**What "two states" assumes.** Take a model in-plane elliptical permalloy free layer whose moment $m=M_sV$ lies rigidly along the long axis, up or down. The field $B$ is positive along up, and a static stray field $-B_s$ acts on the layer. With $b=B-B_s$,

$$E_\uparrow=-mb,\qquad E_\downarrow=+mb .$$

The two wells are level at $B=B_s$. The layer is in equilibrium at temperature $T$, with no spin-transfer torque.

**Where the path enters.** Let reversal run through two channels $i=1,2$, with saddle energies $\varepsilon_i kT-r_i mb$. Here $r_i m$ is the saddle's moment along up. Detailed balance in each channel gives both directions the same prefactor $\nu_i$, which may contain the damping. With $x=mb/kT$, the total exit rates are

$$k_\uparrow=\sum_i\nu_i e^{-\varepsilon_i+(r_i-1)x},\qquad k_\downarrow=\sum_i\nu_i e^{-\varepsilon_i+(r_i+1)x}.$$

**Where it drops out.** A constant exit rate $k$ gives the mean dwell time $\int_0^\infty t\,k e^{-kt}\,dt=1/k$. Every term of $k_\downarrow$ is $e^{2x}$ times its partner in $k_\uparrow$, so the sums have that ratio too:

$$\ln\frac{\tau_\uparrow}{\tau_\downarrow}=\ln\frac{k_\downarrow}{k_\uparrow}=\frac{2M_sV(B-B_s)}{kT}.$$

Prefactors, barriers and saddle moments cancel.

**With numbers.** Let the ellipse have full axes of 60 nm and 40 nm and a thickness of 2 nm, at 300 K. Assumed parameters are $M_s=$ 8 × 10⁵ A/m, $B_s=$ 2 mT, and these channels:

| Channel | $\nu_i$ (1/s) | $\varepsilon_i$ | $r_i$ |
|---|---|---|---|
| 1 | 10⁹ | 16 | 0 |
| 2 | 3 × 10⁹ | 17 | 0.4 |

The moment is $m=$ 3.02 × 10⁻¹⁸ A m². The rates then give:

| $B$ (mT) | $\tau_\uparrow$ (ms) | $\tau_\downarrow$ (ms) | $\ln(\tau_\uparrow/\tau_\downarrow)$ | $2mb/kT$ |
|---|---|---|---|---|
| 1 | 2.35 | 10.1 | −1.46 | −1.46 |
| 4 | 12.8 | 0.696 | 2.91 | 2.91 |

**Why the ratio, and not one dwell time.** The difference between the two rows removes the unknown $B_s$:

$$m=\frac{kT}{2}\,\frac{\Delta\ln(\tau_\uparrow/\tau_\downarrow)}{\Delta B}.$$

This returns 3.02 × 10⁻¹⁸ A m², the moment put in. Reading $kT\,\Delta\ln\tau_\uparrow/\Delta B$ as the moment would give 0.776 of $m$ in this model, because the saddle of channel 2 also shifts with field.

The curves for $\tau_\uparrow$ and $\tau_\downarrow$ cross at $B=B_s$ whether channel 2 is open or closed. They show the mean dwell times against field at 300 K, with $B_s=$ 2 mT and the ellipse and channel parameters given above. Closing channel 2 lengthens both dwell times by the same factor at each field, so the vertical gap between them on the logarithmic axis stays the same.

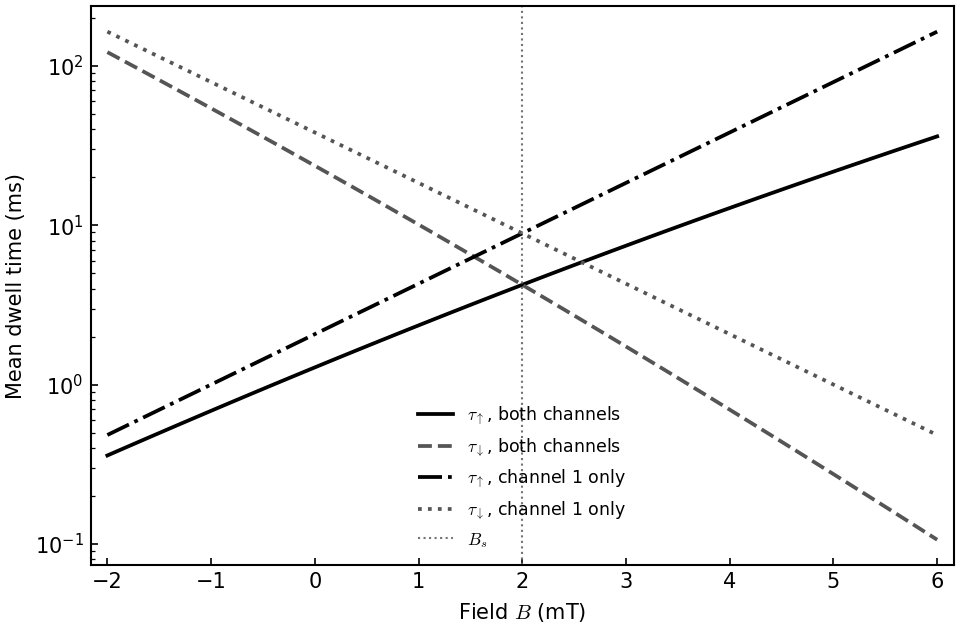

**What the general statement says.** Now let each well contain many states $s$, with energies $U_s-\mu_sB$, where $U_s$ and the moment $\mu_s$ along up do not depend on $B$. Assign every state to up or down. In a long equilibrium record the two kinds of dwell alternate, so their mean durations stand in the ratio of the total times spent in each well:

$$\frac{\tau_\uparrow}{\tau_\downarrow}=\frac{Z_\uparrow}{Z_\downarrow},\qquad Z_w=\sum_{s\in w}e^{-(U_s-\mu_sB)/kT}.$$

Differentiation gives

$$\frac{d}{dB}\ln\frac{\tau_\uparrow}{\tau_\downarrow}=\frac{\langle\mu\rangle_\uparrow-\langle\mu\rangle_\downarrow}{kT},$$

with each average taken inside one well.

**How the two compare.** The rigid model has $\langle\mu\rangle_\uparrow=m$ and $\langle\mu\rangle_\downarrow=-m$, so the slope is $2M_sV/kT$ at every field. In general the slope measures the switching moment $(\langle\mu\rangle_\uparrow-\langle\mu\rangle_\downarrow)/2$. Since $|\mu_s|\le M_sV$, this cannot exceed $M_sV$. Dividing it by $M_s$ therefore gives a lower bound on the switching volume, and the volume itself when the moments are rigid.